# Correlated disorder and the yield of a dot array with one shared plunger voltage

**Student:** The yield of $N$ dots on one plunger voltage is written as a single-dot probability to the power $N$. Take 16 germanium hole dots in a 4 by 4 array with all plungers tied together, and suppose that neighbours share some of their disorder. Which step breaks?

**Lecturer:** Let us fix the premises first. Lowering the plunger voltage adds holes. Dot $i$ takes its first hole at $V_i$ and its second at $V_i-W$, where

$$W=\frac{E_{\rm add}}{e\alpha}.$$

Here $E_{\rm add}$ is the addition energy, $e$ the elementary charge and $\alpha$ the lever arm of the shared plunger. We take $W$ to be the same for all dots, the transitions to be sharp, and $V_i$ to be unaffected by the charges on the other dots.

Over an ensemble of arrays, the window centres $V_i-W/2$ are jointly Gaussian, each with mean $\bar V$ and standard deviation $\sigma$. The voltage is set to $\bar V$ for the whole ensemble, without retuning for each array. Define

$$x_i=\frac{V_i-W/2-\bar V}{\sigma},\qquad a=\frac{W}{2\sigma}.$$

Dot $i$ holds one hole when $|x_i|<a$. The yield $Y$, the probability that all dots do, is the integral of the joint density $f$ over a box:

$$Y=\int_{[-a,a]^N} f(\mathbf x)\,d^Nx .$$

**Student:** You haven't used independence yet.

**Lecturer:** It enters now. For independent dots $f=\prod_i\varphi(x_i)$ with $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$, and the integral factorises:

$$Y_0=p^N,\qquad p=\int_{-a}^{a}\varphi\,dx=\operatorname{erf}\!\left(\frac{W}{2\sqrt2\,\sigma}\right).$$

To drop it, we allow correlation coefficients $\rho_{ij}=\langle x_ix_j\rangle$ for $i\ne j$, with a positive definite covariance matrix. We keep $\sigma$ fixed, so each dot alone still succeeds with probability $p$.

**Student:** Then the mean may no longer be the best voltage.

**Lecturer:** Changing the voltage translates the box along its diagonal. By Anderson's theorem, a centred Gaussian gives a convex set that is symmetric about the origin at least as much probability as any translate of that set. The box is such a set, so $\bar V$ remains the best fixed voltage.

**Student:** But now we have a 16-dimensional integral that doesn't factorise.

**Lecturer:** Each term of its Taylor expansion in the $\rho_{ij}$ does. The Fourier transform of the Gaussian density is

$$\exp\Big(-\tfrac12\sum_i k_i^2\Big)\exp\Big(-\sum_{i<j}\rho_{ij}k_ik_j\Big).$$

Multiplication by $-k_ik_j$ corresponds to the derivative $\partial_i\partial_j$, where $\partial_i=\partial/\partial x_i$. Order by order, therefore,

$$f(\mathbf x)=\exp\Big(\sum_{i<j}\rho_{ij}\,\partial_i\partial_j\Big)\prod_l\varphi(x_l).$$

Call each factor $\rho_{ij}\partial_i\partial_j$ a link between dots $i$ and $j$. On integration over the box, a dot touched by $n$ links contributes

$$I_n=\int_{-a}^{a}\varphi^{(n)}(x)\,dx .$$

Since $\varphi$ is even, $I_n$ vanishes for odd $n$. The even ones we need are

$$I_0=p,\qquad I_2=2\varphi'(a)=-2a\varphi(a).$$

A term thus vanishes unless every dot is touched an even number of times. A single link touches two dots once each, so there is no first-order correction.

**Student:** That is suspicious. Positively correlated dots should fail together more often, already at first order.

**Lecturer:** For two dots, a double failure can happen in four ways. At first order, "both too high" and "both too low" each gain probability $\rho_{12}\varphi(a)^2$. The two cases with one dot too high and the other too low each lose that amount. The four changes cancel because the window is centred.

At second order, the surviving terms use the same link twice. The exponential supplies a factor $1/2$, so each pair contributes $\tfrac12\rho_{ij}^2I_2^2\,p^{N-2}$.

At third order, three links touch every dot an even number of times when they form a triangle, and in no other arrangement. The $3!$ orderings cancel the $1/3!$ of the exponential, leaving $\rho_{ij}\rho_{jk}\rho_{ik}I_2^3\,p^{N-3}$. Dividing by $Y_0$ gives

$$\boxed{\frac{Y}{Y_0}=1+\frac{g^2}{2}\sum_{i<j}\rho_{ij}^2-g^3\sum_{i<j<k}\rho_{ij}\rho_{jk}\rho_{ik}+O(\rho^4)}$$

with

$$g=\frac{2a\varphi(a)}{p}.$$

The first correction is the quadratic term.

**Student:** It is positive whatever the signs of the correlations. Are you saying that even anticorrelation helps?

**Lecturer:** Yes. For a pair, replacing $x_2$ by $-x_2$ reverses the correlation and leaves the box unchanged, so both signs give the same yield. Beyond the expansion, Šidák's inequality states that for centred, jointly Gaussian variables the probability of all $|x_i|<a$ is at least the product of the separate probabilities. Under our premises, $Y_0$ is a lower bound on the yield.

**Student:** How much does it miss in the 4 by 4 array?

**Lecturer:** Take a model array with the assumed values $E_{\rm add}$ = 2 meV, $\alpha$ = 0.1 and $\sigma$ = 5 mV. The numbers that follow belong to this model. The window is 20 mV wide and $a$ = 2. Hence $p$ = 0.9545, $g$ = 0.226 and $Y_0$ = 0.475.

First let nearest neighbours have an assumed correlation $\rho$ = 0.1, with all other pairs uncorrelated. The array has 24 nearest-neighbour pairs, so the quadratic term raises the yield by 0.614 % of its value, to 0.478. These links form no triangles on a square grid, so the cubic term vanishes.

**Student:** That is a mild case. With a shared gate, I could imagine an offset that moves all 16 windows together.

**Lecturer:** Then every pair has the same correlation $\rho$, and there are 120 pairs and 560 triangles. At the same $\rho$, the quadratic term gives a relative gain of 3.07 %. The ratio of the cubic term to the quadratic one has magnitude

$$\frac{\binom N3 g^3\rho^3}{\tfrac12\binom N2 g^2\rho^2}=\frac23(N-2)\,g\rho ,$$

which is 0.211 here. At fixed $g$ and $\rho$, this ratio grows with the size of the array.

**Student:** Then why should I trust the truncated series?

**Lecturer:** For this case we can check it. With $0\le\rho<1$, write

$$x_i=\sqrt\rho\,z+\sqrt{1-\rho}\,\xi_i ,$$

where the common offset $z$ and the local parts $\xi_i$ are independent Gaussians of zero mean and unit variance. This gives unit variance for each $x_i$ and correlation $\rho$ for each pair. At fixed $z$ the dots are independent, so

$$Y=\int_{-\infty}^{\infty}\varphi(z)\,q(z)^N\,dz ,$$

$$q(z)=\frac12\left[\operatorname{erf}\frac{a-\sqrt\rho\,z}{\sqrt{2(1-\rho)}}+\operatorname{erf}\frac{a+\sqrt\rho\,z}{\sqrt{2(1-\rho)}}\right].$$

For three assumed correlations, the relative gain $Y/Y_0-1$ is:

| $\rho$ | Quadratic term (%) | Quadratic and cubic terms (%) | Integral (%) |
|---|---|---|---|
| 0.05 | 0.768 | 0.687 | 0.695 |
| 0.1 | 3.07 | 2.42 | 2.54 |
| 0.2 | 12.3 | 7.10 | 8.67 |

In each row the quadratic term overestimates the gain, and including the cubic term brings the series closer to the integral. For the middle row the integral gives $Y$ = 0.487.

We can extend this check of the series against the integral to a continuous range of $\rho$, plotting the relative gain for a common offset with $N$ = 16 and $a$ = 2 held fixed. The three curves start together, with zero slope, because there is no first-order correction. As $\rho$ grows they separate, with the quadratic term above the integral and the sum of the quadratic and cubic terms below it.

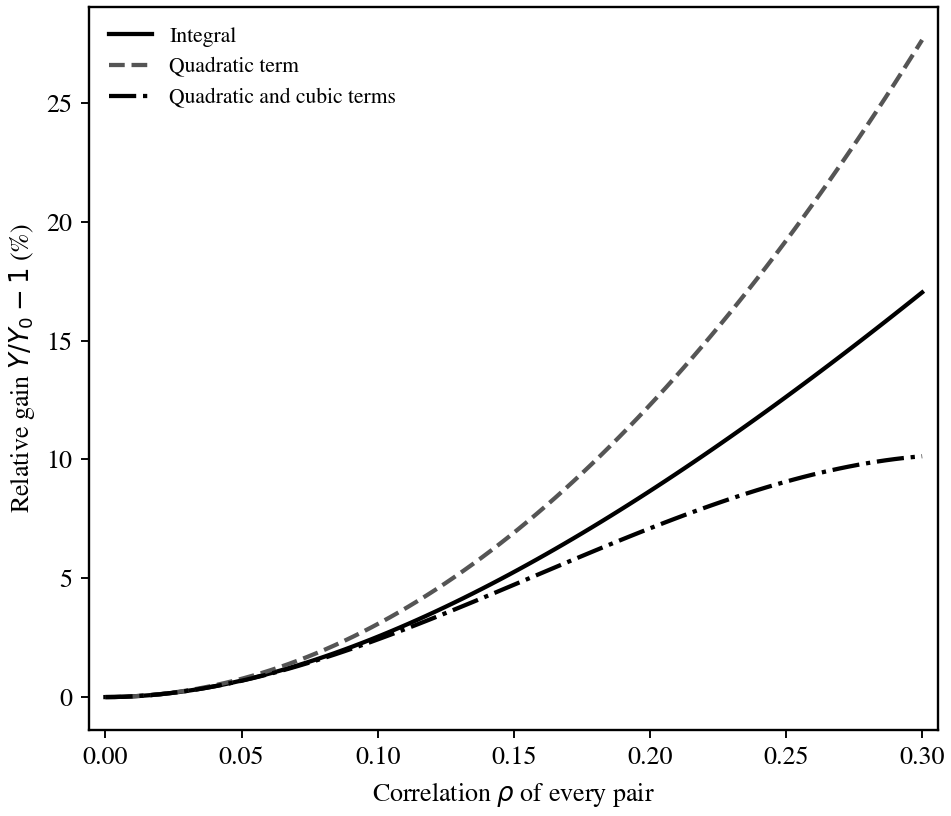

**Student:** So I could improve my yield by adding a random offset to the gate? That can't be right.

**Lecturer:** You cannot, because that changes $\sigma$. Our comparison turned part of a fixed variance from local into common. If you add an offset on top of unchanged local scatter, each nonzero value of it moves the windows off centre, and Anderson's theorem says that the yield cannot rise. An added offset with standard deviation 1.67 mV produces the same correlation of 0.1, but lowers the yield from 0.475 to 0.399.

**Student:** Then how does the correction compare with an error in $\sigma$ itself?

**Lecturer:** Differentiate $\ln Y_0=N\ln p$, using $dp/da=2\varphi(a)$ and $a\propto1/\sigma$:

$$\frac{d\ln Y_0}{d\ln\sigma}=-Ng .$$

In our model $Ng$ = 3.62. To linear order, a relative gain $\delta$ in yield is therefore equivalent to a fractional reduction of $\sigma$ by $\delta/(Ng)$. At $\rho$ = 0.1, the nearest-neighbour correlation is worth a reduction of 0.17 %, and the common offset, taken from the integral, is worth 0.70 %. In this model array, either correction changes the yield by less than a one per cent change in $\sigma$ does.